Dear Clara,

The tangent at zero photon energy to your plot of $1/(n^2-1)$ against the square of the photon energy has an intercept and a slope that are fixed by two moments of the absorption spectrum. The derivation below starts from causality, shows what the straight line represents, bounds the departure from it, and ends with the index of an alloy of the Al$_x$Ga$_{1-x}$As kind.

\section*{Premises and conventions}

Fields vary as $e^{-i\omega t}$, $E=\hbar\omega$ is the photon energy, and $\varepsilon(E)=\varepsilon_1(E)+i\varepsilon_2(E)$ is the relative dielectric function. I assume the following.
\begin{enumerate}
\item The medium is linear, local, isotropic and non-magnetic, so that $\varepsilon$ is a scalar and the complex refractive index squared equals $\varepsilon$.
\item The response is electronic. The lattice part of $\varepsilon$ is left out of the model.
\item The polarisation is a real and causal response to the field, and $\varepsilon(E)-1$ is square-integrable along the real energy axis.
\item The medium is passive, so $\varepsilon_2(E)\ge 0$ for $E>0$.
\item There is a threshold $E_g>0$ with $\varepsilon_2(E)=0$ for $0\le E<E_g$. Above it $\varepsilon_2$ is an ordinary function that does not vanish almost everywhere.
\end{enumerate}
For the spectral moments I write
\begin{equation}
M_r=\frac{2}{\pi}\int_{E_g}^{\infty}E^{r}\,\varepsilon_2(E)\,dE .
\label{moments}
\end{equation}
The first one needed, $M_{-1}$, is finite. By the Cauchy--Schwarz inequality the integral of $\varepsilon_2/E$ is at most the product of the square roots of $\int\varepsilon_2^2\,dE$ and $\int_{E_g}^\infty E^{-2}dE=1/E_g$, and both are finite. The lower moments follow, because $E\ge E_g$ in the integral gives $M_{-1-2k}\le M_{-1}/E_g^{2k}$ for $k=0,1,2,\dots$

\section*{From causality to the index below the gap}

Under premise 3, Titchmarsh's theorem makes the real and imaginary parts of $\varepsilon-1$ Hilbert transforms of each other:
\begin{equation}
\varepsilon_1(E)-1=\frac{1}{\pi}\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\varepsilon_2(E')}{E'-E}\,dE' .
\label{hilbert}
\end{equation}
The theorem gives this for almost every $E$. Below the gap the right-hand side is continuous, and I take $\varepsilon_1$ in its continuous version there.

A real response has $\varepsilon(-E)=\varepsilon^*(E)$ on the real axis, hence $\varepsilon_2(-E')=-\varepsilon_2(E')$. Replacing $E'$ by $-E'$ in the negative half of the integral turns its integrand into $\varepsilon_2(E')/(E'+E)$. The two halves then combine through
\begin{equation}
\frac{1}{E'-E}+\frac{1}{E'+E}=\frac{2E'}{E'^2-E^2}.
\end{equation}
Now let $0\le E<E_g$. The point $E'=E$ lies where $\varepsilon_2$ vanishes, so the principal value becomes an ordinary integral. Moreover $\varepsilon(E)=\varepsilon_1(E)$ is real, and it exceeds 1 because the integrand is non-negative and not zero almost everywhere. The index $n$ is therefore real, with
\begin{equation}
n^2(E)-1=\frac{2}{\pi}\int_{E_g}^{\infty}\frac{E'\,\varepsilon_2(E')}{E'^2-E^2}\,dE' .
\label{subgap}
\end{equation}

\section*{The moment series}

In \eqref{subgap} we have $E<E_g\le E'$, so the geometric series
\begin{equation}
\frac{E'}{E'^2-E^2}=\frac{1}{E'}\sum_{k=0}^{\infty}\left(\frac{E}{E'}\right)^{2k}
\end{equation}
converges. Every term stays non-negative after multiplication by $\varepsilon_2$, so the monotone convergence theorem allows the sum and the integral to be exchanged:
\begin{equation}
n^2(E)-1=M_{-1}+M_{-3}E^2+M_{-5}E^4+\cdots .
\label{series}
\end{equation}
Each coefficient is a moment of the absorption above the gap, with more weight near the threshold as the order rises.

\section*{Matching one oscillator}

The Wemple--DiDomenico form has two parameters, the oscillator energy $E_0$ and the dispersion energy $E_d$:
\begin{equation}
n^2_{\rm WD}(E)-1=\frac{E_dE_0}{E_0^2-E^2}
=\frac{E_d}{E_0}+\frac{E_d}{E_0^3}E^2+\frac{E_d}{E_0^5}E^4+\cdots,
\qquad E<E_0 .
\label{wd}
\end{equation}
Two parameters can be fixed by two coefficients. I require agreement with \eqref{series} in the constant and in the $E^2$ term:
\begin{equation}
\frac{E_d}{E_0}=M_{-1},\qquad \frac{E_d}{E_0^3}=M_{-3}.
\label{match}
\end{equation}
Dividing the first condition by the second gives $E_0^2$. Squaring the first and inserting $E_0^2$ gives $E_d^2$:
\begin{equation}
E_0^2=\frac{M_{-1}}{M_{-3}},\qquad
E_d^2=M_{-1}^2E_0^2=\frac{M_{-1}^3}{M_{-3}} .
\label{result}
\end{equation}
Both roots are taken positive. Inverting \eqref{wd} yields your straight line,
\begin{equation}
\frac{1}{n^2_{\rm WD}-1}=\frac{E_0}{E_d}-\frac{E^2}{E_0E_d},
\label{line}
\end{equation}
with intercept $E_0/E_d=1/M_{-1}$ and slope $-1/(E_0E_d)=-M_{-3}/M_{-1}^2$.

Two changes of the spectrum show what the parameters respond to. If $\varepsilon_2$ is multiplied by a constant $\lambda>0$, both moments gain the factor $\lambda$, so $E_0$ stays put and $E_d$ becomes $\lambda E_d$. If instead the spectrum is stretched along the energy axis, $\varepsilon_2(E)\to\varepsilon_2(E/\gamma)$ with $\gamma>0$, the substitution $E=\gamma E''$ in \eqref{moments} gives $M_r\to\gamma^{r+1}M_r$. Then $M_{-1}$ is unchanged, $M_{-3}$ is divided by $\gamma^2$, and both $E_0$ and $E_d$ are multiplied by $\gamma$.

\section*{What the single oscillator leaves out}

The matching says nothing about the $E^4$ term. To keep track of it, put $u=E^2$ and $s=1/E'^2$, and define an average over the absorption spectrum,
\begin{equation}
\langle f\rangle=\frac{1}{M_{-1}}\,\frac{2}{\pi}\int_{E_g}^{\infty}f(E')\,\frac{\varepsilon_2(E')}{E'}\,dE' .
\end{equation}
The weight is non-negative and $\langle 1\rangle=1$. Equation \eqref{subgap} becomes
\begin{equation}
n^2-1=M_{-1}\left\langle\frac{1}{1-us}\right\rangle,
\qquad
\langle s\rangle=\frac{M_{-3}}{M_{-1}}=\frac{1}{E_0^2}\equiv s_0 .
\label{average}
\end{equation}
So $1/E_0^2$ is the mean of $1/E'^2$ under this weight. Since $s\le 1/E_g^2$, it follows that $E_0\ge E_g$.

Next I compare $1/(1-us)$ with its tangent at $s=s_0$. Bringing everything to a common denominator gives
\begin{equation}
\frac{1}{1-us}-\frac{1}{1-us_0}-\frac{u(s-s_0)}{(1-us_0)^2}
=\frac{u^2(s-s_0)^2}{(1-us)(1-us_0)^2}.
\label{tangent}
\end{equation}
On averaging, the term linear in $s-s_0$ drops out. The second term on the left, multiplied by $M_{-1}$, is the single-oscillator form, because $M_{-1}/(1-E^2/E_0^2)=E_dE_0/(E_0^2-E^2)$. Hence
\begin{equation}
n^2-1=\frac{E_dE_0}{E_0^2-E^2}
+\frac{M_{-1}E^4}{(1-E^2/E_0^2)^2}
\left\langle\frac{(s-s_0)^2}{1-E^2s}\right\rangle .
\label{remainder}
\end{equation}
The last term starts at order $E^4$. It is positive for $0<E<E_g$, since $\varepsilon_2$ is an ordinary function and cannot have all its weight at one energy. With the moment parameters \eqref{result}, the single oscillator is therefore a lower bound on $n^2-1$.

An upper bound needs the gap as well. Write $1/(1-us)=1+us/(1-us)$ and use $s\le 1/E_g^2$ in the last denominator. Averaging then gives
\begin{equation}
n^2-1\le\frac{E_d}{E_0}\left[1+\frac{E^2}{E_0^2}\,\frac{E_g^2}{E_g^2-E^2}\right],
\qquad 0\le E<E_g .
\label{upper}
\end{equation}
Three energies, $E_0$, $E_d$ and $E_g$, thus confine the index to a window without any further knowledge of $\varepsilon_2$.

\section*{What a line through measured points returns}

Your readings are taken at non-zero photon energy, whereas \eqref{result} refers to the limit $E\to0$. Let $F(u)=n^2-1$ and $y(u)=1/F(u)$. With $g=1/(1-us)$ we have $dg/du=sg^2$ and $d^2g/du^2=2s^2g^3$. On any interval $0\le u\le u_m<E_g^2$ these derivatives are bounded, so they may be taken under the average:
\begin{equation}
\frac{d^2y}{du^2}=\frac{2F'^2-FF''}{F^3}
=\frac{2M_{-1}^2}{F^3}\left(\langle sg^2\rangle^2-\langle g\rangle\langle s^2g^3\rangle\right)<0 .
\label{concave}
\end{equation}
The sign follows from the Cauchy--Schwarz inequality applied to $g^{1/2}$ and $sg^{3/2}$. Equality would require $sg$, and therefore $s$, to be constant over the spectrum, which premise 5 excludes. The plot of $1/(n^2-1)$ against $E^2$ bends downwards, and its expansion begins
\begin{equation}
\frac{1}{n^2-1}=\frac{E_0}{E_d}-\frac{E^2}{E_0E_d}
-\frac{E_0}{E_d}\left(\langle s^2\rangle-\langle s\rangle^2\right)E^4+\cdots .
\label{curvature}
\end{equation}
The curvature at the origin measures the variance of $1/E'^2$ in the absorption spectrum.

Now draw a line through two noise-free readings at $0<u_1<u_2<E_g^2$, with values $y_1$ and $y_2$. Call its intercept $A'$ and its slope $-B'$, and let $A=E_0/E_d$ and $B=1/(E_0E_d)$ belong to the tangent at $u=0$. Three steps compare the two lines.
\begin{enumerate}
\item The slope of a concave curve falls as $u$ grows, so $B'>B$.
\item The chord, extended outside the interval between the readings, lies above a concave curve, so $A'>A$.
\item The tangent lies above the curve, so $y_1<A-Bu_1$. The chord passes through the first reading, which gives
\begin{equation}
\frac{A'}{B'}=u_1+\frac{y_1}{B'}<u_1+\frac{A-Bu_1}{B}=\frac{A}{B}.
\end{equation}
\end{enumerate}
Reading parameters from the chord by the rules of \eqref{line} means $E_0'^2=A'/B'$ and $E_d'^2=1/(A'B')$. The three steps then give
\begin{equation}
E_0'<E_0,\qquad E_d'<E_d,\qquad \frac{1}{A'}<M_{-1}.
\label{fit}
\end{equation}
A two-point line thus returns too small an oscillator energy, too small a dispersion energy and too small a static $n^2-1$. To reach the moments themselves, take the tangent at $E^2\to0$.

\section*{Interpolating across an alloy}

Let the subscripts $a$ and $b$ denote the end members at $x=0$ and $x=1$. As the premise of the alloy model I take
\begin{equation}
E_0(x)=(1-x)E_{0a}+xE_{0b},\qquad
E_d(x)=(1-x)E_{da}+xE_{db},
\label{alloy}
\end{equation}
where each parameter is defined by the moments \eqref{result} at its composition. By \eqref{match} the static value of $n^2-1$ is
\begin{equation}
M_{-1}(x)=\frac{E_d(x)}{E_0(x)}
=\frac{(1-x)E_{0a}M_a+xE_{0b}M_b}{(1-x)E_{0a}+xE_{0b}},
\qquad M_a=\frac{E_{da}}{E_{0a}},\quad M_b=\frac{E_{db}}{E_{0b}} .
\end{equation}
This is a different premise from mixing the spectra. If $\varepsilon_2$ itself were linear in $x$ at each energy, every moment would be linear in $x$ by \eqref{moments}. Subtracting that straight line and collecting terms over the common denominator gives
\begin{equation}
M_{-1}(x)-\left[(1-x)M_a+xM_b\right]
=\frac{x(1-x)(E_{0a}-E_{0b})(M_a-M_b)}{E_0(x)} .
\label{bow}
\end{equation}
When $E_0$ rises with $x$ and the static $n^2-1$ falls, the right-hand side is negative for $0<x<1$. Interpolating the parameters then gives a lower static index than interpolating the spectra.

\section*{One alloy, worked through}

Take a model alloy of the Al$_x$Ga$_{1-x}$As kind at $x={}$0.3 and a photon energy of 1.0 eV. The end-member parameters are assumed round values, so the results belong to the model. At $x=0$ I assume $E_{0a}={}$3.6 eV and $E_{da}={}$36 eV, and at $x=1$ I assume $E_{0b}={}$4.7 eV and $E_{db}={}$34 eV. For the absorption threshold at the chosen composition I assume $E_g={}$1.8 eV.

Equation \eqref{alloy} gives $E_0={}$3.93 eV and $E_d={}$35.4 eV. From \eqref{match} the moments are $M_{-1}={}$9.01 and $M_{-3}={}$0.583 eV$^{-2}$. The tangent in your plot has intercept 0.111 and a downward slope of magnitude 0.00719 eV$^{-2}$. Linear mixing of the spectra would have given $M_{-1}={}$9.17, so by \eqref{bow} the interpolated parameters lower it by 0.163.

At the chosen photon energy the single oscillator gives
\begin{equation}
n_{\rm WD}=\sqrt{1+\frac{E_dE_0}{E_0^2-E^2}},
\end{equation}
which evaluates to 3.261. By \eqref{remainder} this is the lower edge of the window, and \eqref{upper} places the upper edge at 3.294. Every absorption spectrum that satisfies the premises and has these values of $E_0$, $E_d$ and $E_g$ gives an index within this window, whose width is 0.034.

The two edges of the window coincide at zero photon energy and move apart as $E$ rises towards the threshold. They are plotted against photon energy for the model alloy at $x={}$0.3, with $E_0={}$3.93 eV, $E_d={}$35.4 eV and $E_g={}$1.8 eV held fixed. At the photon energy of the worked example, marked by the vertical line, the window is still narrow, and beyond it the upper edge climbs much faster than the single oscillator.

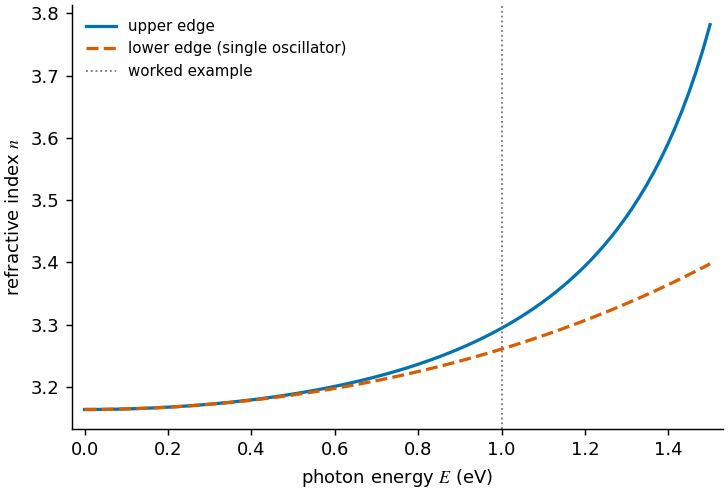

Yours,

Martin